# The nonlocal resonance equation for electron–molecule collisions

## Problem 1. Eliminating the continuum

**Lecturer:** An electron strikes a closed-shell diatomic molecule with bond length $R$ and nuclear kinetic energy $T_N$. The axis stays fixed during the collision. The electronic space consists of a normalised discrete state $|d\rangle$, in which the electron is attached, and an orthogonal continuum $|\varepsilon\rangle$, in which it occupies one partial wave $l$ with energy $\varepsilon=\hbar^2k^2/2m_e$. With $\langle\varepsilon|\varepsilon'\rangle=\delta(\varepsilon-\varepsilon')$, the electronic Hamiltonian has the elements

$$\langle d|H_{\rm el}|d\rangle=V_d(R),\qquad \langle d|H_{\rm el}|\varepsilon\rangle=V_{d\varepsilon}(R),$$

$$\langle\varepsilon|H_{\rm el}|\varepsilon'\rangle=[V_0(R)+\varepsilon]\,\delta(\varepsilon-\varepsilon').$$

We adopt four premises. The electronic states are diabatic, meaning that $T_N$ does not act on them. The continuum has no background phase shift. The coupling is smooth for $\varepsilon>0$ and makes the energy integrals converge. Both potentials confine the nuclei, so nothing dissociates and $H_0=T_N+V_0$ has a complete discrete set of real eigenfunctions $\chi_n$ with energies $E_n$.

*Find an equation for the nuclear amplitude of $|d\rangle$ when the electron meets level $v$ at total energy $E$.*

### Solution

**Student:** I write the state as $\psi_v(R)|d\rangle+\int_0^\infty d\varepsilon\,\phi_\varepsilon(R)|\varepsilon\rangle$. Projecting the Schrödinger equation on $\langle d|$ and $\langle\varepsilon|$ gives

$$(E-T_N-V_d)\psi_v=\int_0^\infty d\varepsilon\,V_{d\varepsilon}\phi_\varepsilon,\qquad (E-\varepsilon-H_0)\phi_\varepsilon=V_{d\varepsilon}^*\psi_v .$$

But I cannot invert the second equation, because its operator is singular at $\varepsilon=E-E_n$.

**Lecturer:** The boundary condition settles that. Put $\varepsilon_n=E-E_n$ and call channel $n$ open if $\varepsilon_n>0$. The incident wave is a homogeneous solution, and adding $+i0$ makes the scattered waves outgoing:

$$\phi_\varepsilon=\delta(\varepsilon-\varepsilon_v)\chi_v+(E-\varepsilon-H_0+i0)^{-1}V_{d\varepsilon}^*\psi_v .\tag{1}$$

Insert this into the first equation:

$$[E-T_N-V_d-F(E)]\,\psi_v=V_{d\varepsilon_v}\chi_v,\tag{2}$$

$$F(E)=\int_0^\infty d\varepsilon\,V_{d\varepsilon}\,(E-\varepsilon-T_N-V_0+i0)^{-1}V_{d\varepsilon}^* .$$

**Student:** Why is $F$ anything more than an extra potential?

**Lecturer:** Its denominator contains $T_N$. Expanding in the $\chi_n$ gives the kernel

$$F(E;R,R')=\sum_n\int_0^\infty d\varepsilon\,\frac{V_{d\varepsilon}(R)\chi_n(R)\,\chi_n(R')V_{d\varepsilon}^*(R')}{\varepsilon_n-\varepsilon+i0}.\tag{3}$$

Thus $F\psi_v$ at $R$ involves $\psi_v$ at other bond lengths $R'$: the operator is nonlocal.

## Problem 2. The cross section

**Lecturer:** *Express the cross section for $v\to v'$ through $\psi_v$.*

### Solution

**Student:** We have eliminated the free electron. How can $\psi_v$ tell me what leaves the molecule?

**Lecturer:** Equation (1) restores it. The scattered part of $\phi_\varepsilon$ along an open $\chi_{v'}$ has a pole at $\varepsilon=\varepsilon_{v'}+i0$, where its numerator equals

$$T_{v'v}=\langle\chi_{v'}|V_{d\varepsilon_{v'}}^*|\psi_v\rangle .$$

At large electron distance $r$, the energy-normalised radial wave is

$$\sqrt{\frac{2m_ek}{\pi\hbar^2}}\;j_l(kr)\;\to\;\sqrt{\frac{2m_e}{\pi\hbar^2k}}\;\frac{\sin(kr-l\pi/2)}{r},$$

with $j_l$ a spherical Bessel function. In the integral over $\varepsilon$, the contour for $e^{ikr}$ closes upward and collects $-2\pi i\,T_{v'v}$. The contour for $e^{-ikr}$ closes downward and misses the pole. The outgoing amplitude per unit incoming amplitude is therefore

$$S_{v'v}=\delta_{v'v}-2\pi i\,T_{v'v}.$$

**Student:** The electron leaves at a different speed, so I expect a factor $k_{v'}/k_v$.

**Lecturer:** The normalisation contains it. Each travelling part of the radial wave carries the flux

$$\frac{\hbar k}{m_e}\cdot\frac14\cdot\frac{2m_e}{\pi\hbar^2k}=\frac{1}{2\pi\hbar},$$

whatever $k$ is. A plane wave feeds the partial wave with spherical harmonic $Y_{l\lambda}$ with the flux through an area $4\pi^2|Y_{l\lambda}(\hat{\mathbf k})|^2/k^2$. Averaging over the direction of the molecular axis turns this area into $\pi/k^2$. If $g$ degenerate discrete states each couple in the same way to a partial wave of their own, their contributions add:

$$\sigma_{v\to v'}=\frac{\pi g}{k_v^2}\,|S_{v'v}-\delta_{v'v}|^2=\frac{4\pi^3}{k_v^2}\,g\,\bigl|\langle\chi_{v'}|V_{d\varepsilon_{v'}}^*|\psi_v\rangle\bigr|^2 .\tag{4}$$

## Problem 3. Conservation of flux

**Lecturer:** *Prove that $S$ is unitary on the open channels, at energies where $G=[E-T_N-V_d-F]^{-1}$ exists.*

### Solution

**Student:** I doubt that it is. The $i0$ makes $F$ non-Hermitian, so Eq. (2) loses probability.

**Lecturer:** Calculate the loss. Apply the Sokhotski–Plemelj formula $1/(x+i0)=\mathrm P(1/x)-i\pi\delta(x)$, where $\mathrm P$ denotes the principal value, to Eq. (3). The principal value is Hermitian, and the delta function contributes for each open channel. With $w_n=V_{d\varepsilon_n}\chi_n$,

$$F-F^\dagger=-2\pi i\sum_{n\ \rm open}|w_n\rangle\langle w_n| .$$

The same functions appear in $\psi_v=Gw_v$ and $T_{v'v}=\langle w_{v'}|G|w_v\rangle$. Since $T_N+V_d$ is Hermitian for confined nuclei,

$$G^\dagger-G=G^\dagger(F^\dagger-F)G=2\pi i\sum_{n\ \rm open}G^\dagger|w_n\rangle\langle w_n|G .$$

**Student:** Taking matrix elements between the $w_n$ gives $T^\dagger-T=2\pi i\,T^\dagger T$. Then

$$S^\dagger S=1+2\pi i\,(T^\dagger-T)+4\pi^2\,T^\dagger T=1 .$$

So the probability that leaves $|d\rangle$ reappears in the open channels.

**Lecturer:** It also follows that $|S_{v'v}|\le1$, so the inelastic cross sections obey $\sigma_{v\to v'}\le\pi g/k_v^2$.

## Problem 4. Fixed nuclei and the threshold law

**Lecturer:** *Drop $T_N$, separate $F$ into real and imaginary parts, and find how the imaginary part vanishes at low electron energy.*

### Solution

**Student:** Now $H_0$ is the number $V_0(R)$, and the electron energy is $\varepsilon=E-V_0(R)$. At each $R$, the operator becomes a function $\mathcal F(\varepsilon)=\Delta(\varepsilon)-i\Gamma(\varepsilon)/2$, with

$$\Gamma(\varepsilon)=2\pi|V_{d\varepsilon}|^2,\qquad \Delta(\varepsilon)=\frac1{2\pi}\,\mathrm P\!\int_0^\infty\frac{\Gamma(\varepsilon')}{\varepsilon-\varepsilon'}\,d\varepsilon',\tag{5}$$

and $\Gamma=0$ for $\varepsilon<0$. What entitles us to call these a width and a shift?

**Lecturer:** Put $U=V_d-V_0$. Equation (2) is now algebraic, and

$$S=1-\frac{i\Gamma}{\varepsilon-U-\Delta+i\Gamma/2}=\frac{\varepsilon-U-\Delta-i\Gamma/2}{\varepsilon-U-\Delta+i\Gamma/2}.$$

The quantity $|S-1|^2$ reaches its maximum of 4 at a root $\varepsilon_{\rm res}$ of $\varepsilon=U+\Delta(\varepsilon)$. It has half that value where $\varepsilon-U-\Delta=\pm\Gamma/2$.

For the threshold law, add the premise that $V_{d\varepsilon}$ is the overlap of the free radial wave of Problem 2 with a source $s(r)$ that decays at least exponentially. For small $k$ we have $j_l(kr)\to(kr)^l/(2l+1)!!$. Provided $\int_0^\infty s\,r^{l+2}dr\ne0$, this gives $V_{d\varepsilon}\propto k^{l+1/2}$ and

$$\Gamma\propto\varepsilon^{\,l+1/2}.$$

**Student:** If I use that power at all energies, the integral for $\Delta$ diverges.

**Lecturer:** The size of the source supplies a cutoff. For a Gaussian source $s\propto r^le^{-r^2/2\rho^2}$,

$$\int_0^\infty j_l(kr)\,r^{l+2}e^{-r^2/2\rho^2}dr=\sqrt{\frac\pi2}\,\rho^{2l+3}k^l e^{-k^2\rho^2/2}.$$

Squaring and including the normalisation yields

$$\Gamma(\varepsilon)=A\,\varepsilon^\alpha e^{-\varepsilon/b},\qquad \alpha=l+\tfrac12,\qquad b=\frac{\hbar^2}{2m_e\rho^2},\tag{6}$$

where $A$ measures the strength of the source.

## Problem 5. The level shift in closed form

**Lecturer:** *Evaluate $\Delta$ for the width (6), for non-integer $\alpha>0$ and both signs of $\varepsilon$.* We write $z!$ for Euler's gamma function at $z+1$.

### Solution

**Student:** With $x=\varepsilon/b$,

$$\mathcal F=\frac{Ab^\alpha}{2\pi}f(x),\qquad f(x)=\int_0^\infty\frac{t^\alpha e^{-t}}{x-t+i0}\,dt .$$

For positive $x$, the pole obstructs a direct integration.

**Lecturer:** Start at $x=-y<0$. Substituting $t=yu$ gives $f=-y^\alpha J(y)$, where

$$J(y)=\int_0^\infty\frac{u^\alpha e^{-yu}}{1+u}\,du .$$

Differentiating $e^{-y}J$ cancels the denominator:

$$\frac{d}{dy}\bigl(e^{-y}J\bigr)=-\alpha!\;y^{-\alpha-1}e^{-y}.$$

Since $e^{-y}J$ vanishes at infinity,

$$f=-\alpha!\;y^\alpha e^y\int_y^\infty u^{-\alpha-1}e^{-u}\,du .$$

The remaining integral is an incomplete gamma function. In terms of Kummer's function ${}_1F_1$ it equals $(-\alpha-1)!+y^{-\alpha}e^{-y}\,{}_1F_1(1;1-\alpha;y)/\alpha$. The reflection formula $\alpha!\,(-\alpha-1)!=-\pi/\sin\pi\alpha$ then gives

$$f=\frac{\pi\,y^\alpha e^y}{\sin\pi\alpha}-(\alpha-1)!\;{}_1F_1(1;1-\alpha;y).$$

**Student:** To reach positive $x$, I need a branch of $y^\alpha$. Which one?

**Lecturer:** The $+i0$ selects $y=xe^{-i\pi}$, while Kummer's function is entire. The first term becomes $\pi x^\alpha e^{-x}(\cot\pi\alpha-i)$. Its imaginary part reproduces $-\Gamma/2$ in $\mathcal F$, and the real part of $\mathcal F$ is

$$\Delta(\varepsilon)=\frac{Ab^\alpha}{2\pi}\Bigl[\pi C\,|x|^\alpha e^{-x}-(\alpha-1)!\;{}_1F_1(1;1-\alpha;-x)\Bigr],\tag{7}$$

with $C=\cot\pi\alpha$ for $x>0$ and $C=1/\sin\pi\alpha$ for $x<0$. For $\alpha=l+\tfrac12$, the cotangent vanishes.

**Student:** The width is zero at threshold. Shouldn't the shift be zero there too?

**Lecturer:** No: for $\varepsilon\le0$ the integrand in Eq. (5) is negative throughout. At threshold, $\Delta(0)=-Ab^\alpha(\alpha-1)!/2\pi$. Closed channels therefore contribute a shift without a width.

## Problem 6. Vibrational excitation of a model molecule

**Lecturer:** Take a model diatomic process-gas molecule, all of whose parameters are assumed. The potential $V_0$ is harmonic, with $\hbar\omega$ = 0.25 eV and ladder operators $a$, $a^\dagger$. The discrete state has

$$V_d=V_0+U_0+\kappa\,(a+a^\dagger),$$

with $U_0$ = 1.5 eV and $\kappa$ = 0.2 eV. The coupling is real and independent of $R$. Its width is Eq. (6) with $l$ = 1, $b$ = 2 eV and $Ab^\alpha$ = 2 eV, and the degeneracy is $g$ = 2.

*Find the fixed-nuclei resonance at the minimum of $V_0$, compute $\sigma_{0\to1}$ and $\sigma_{0\to2}$, and check the flux.*

### Solution

**Student:** At the minimum, $U=U_0$. With Eq. (7), the condition $\varepsilon=U_0+\Delta(\varepsilon)$ has a root at $\varepsilon_{\rm res}$ = 1.15 eV. There the shift is −0.348 eV and the width is $\Gamma_{\rm res}$ = 0.491 eV; at threshold the shift is −0.282 eV. But with a coupling independent of $R$, hasn't the nonlocality disappeared?

**Lecturer:** Equation (3) becomes $F=\sum_n|\chi_n\rangle\,\mathcal F(\varepsilon_n)\,\langle\chi_n|$. This is diagonal in the vibrational basis, and its entries depend on $n$, so it remains the function $\mathcal F(E-H_0)$ of an operator containing $T_N$. For incident energy $\varepsilon_0$ we have $\varepsilon_n=\varepsilon_0-n\hbar\omega$, and the operator in Eq. (2) is the tridiagonal matrix

$$K_{nn}=\varepsilon_n-U_0-\Delta(\varepsilon_n)+\tfrac i2\Gamma(\varepsilon_n),\qquad K_{n,n+1}=K_{n+1,n}=-\kappa\sqrt{n+1}.$$

Since $V_{d\varepsilon}=\sqrt{\Gamma(\varepsilon)/2\pi}$, Eq. (4) reduces to

$$\sigma_{0\to v}=\frac{\pi g}{k_0^2}\,\Gamma(\varepsilon_0)\,\Gamma(\varepsilon_v)\,\bigl|(K^{-1})_{v0}\bigr|^2 .$$

Keep the lowest 12 levels, which include all open channels at the energies below. The proof in Problem 3 then applies to the finite matrix.

**Student:** I would rather have a local equation. Let me replace $F$ by the constant $\mathcal F(\varepsilon_{\rm res})$ and keep the entrance and exit couplings as they are.

**Lecturer:** Then compare the outgoing probability $P=\sum_{v\ \rm open}|S_{v0}|^2$ for both choices. The cross sections in the table come from the nonlocal equation.

| $\varepsilon_0$ (eV) | $\sigma_{0\to1}$ (Å²) | $\sigma_{0\to2}$ (Å²) | $P$, nonlocal $F$ | $P$, constant $F$ |
|---|---|---|---|---|
| 0.6 | 0.376 | 0.00520 | 1.000 | 0.792 |
| 0.9 | 10.2 | 1.17 | 1.000 | 0.509 |
| 1.2 | 7.81 | 6.07 | 1.000 | 0.843 |
| 1.6 | 2.77 | 1.13 | 1.000 | 1.353 |

Enlarging the basis to 16 levels changes the cross sections in the last row by a relative amount below 0.0001.

**Student:** My version loses probability in the first two rows and creates it in the last. Where does the balance break?

**Lecturer:** Insert $S_{n0}=\delta_{n0}-i\sqrt{\Gamma(\varepsilon_n)\Gamma(\varepsilon_0)}\,(K^{-1})_{n0}$ into $P$:

$$P=1+2\Gamma(\varepsilon_0)\,\mathrm{Im}(K^{-1})_{00}+\Gamma(\varepsilon_0)\sum_n\Gamma(\varepsilon_n)\,\bigl|(K^{-1})_{n0}\bigr|^2 .$$

Your matrix has $K-K^\dagger=i\Gamma_{\rm res}$, so $\mathrm{Im}(K^{-1})_{00}=-\tfrac12\Gamma_{\rm res}\sum_n|(K^{-1})_{n0}|^2$. Hence

$$P=1+\Gamma(\varepsilon_0)\sum_n\bigl[\Gamma(\varepsilon_n)-\Gamma_{\rm res}\bigr]\,\bigl|(K^{-1})_{n0}\bigr|^2 .$$

The width (6) rises up to $\varepsilon=\alpha b$. In the first two rows $\varepsilon_0<\varepsilon_{\rm res}<\alpha b$, so each bracket is negative and $P<1$. With the nonlocal operator, level $n$ decays with its own width $\Gamma(\varepsilon_n)$ in place of $\Gamma_{\rm res}$, so each bracket vanishes and $P=1$.

The outgoing probability stays at $P=1$ with the nonlocal $F$, whereas with the constant $F$ it lies below 1 up to and somewhat beyond $\varepsilon_{\rm res}$ = 1.15 eV, and only then rises above 1. Both curves show $P$ against the incident energy $\varepsilon_0$ above the first excitation threshold, for the same 12 levels with $\hbar\omega$ = 0.25 eV, $U_0$ = 1.5 eV and $\kappa$ = 0.2 eV.

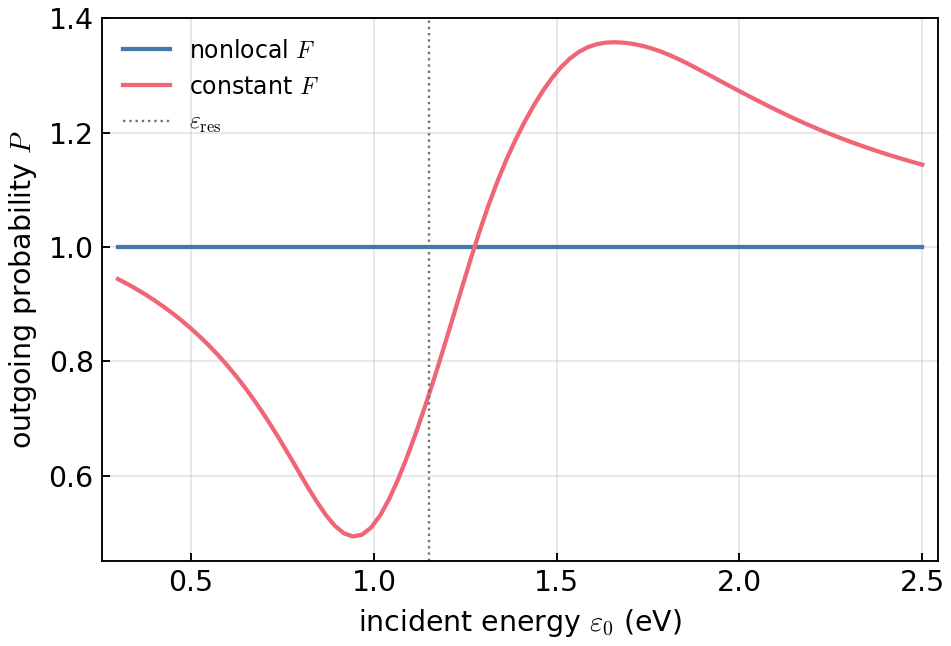

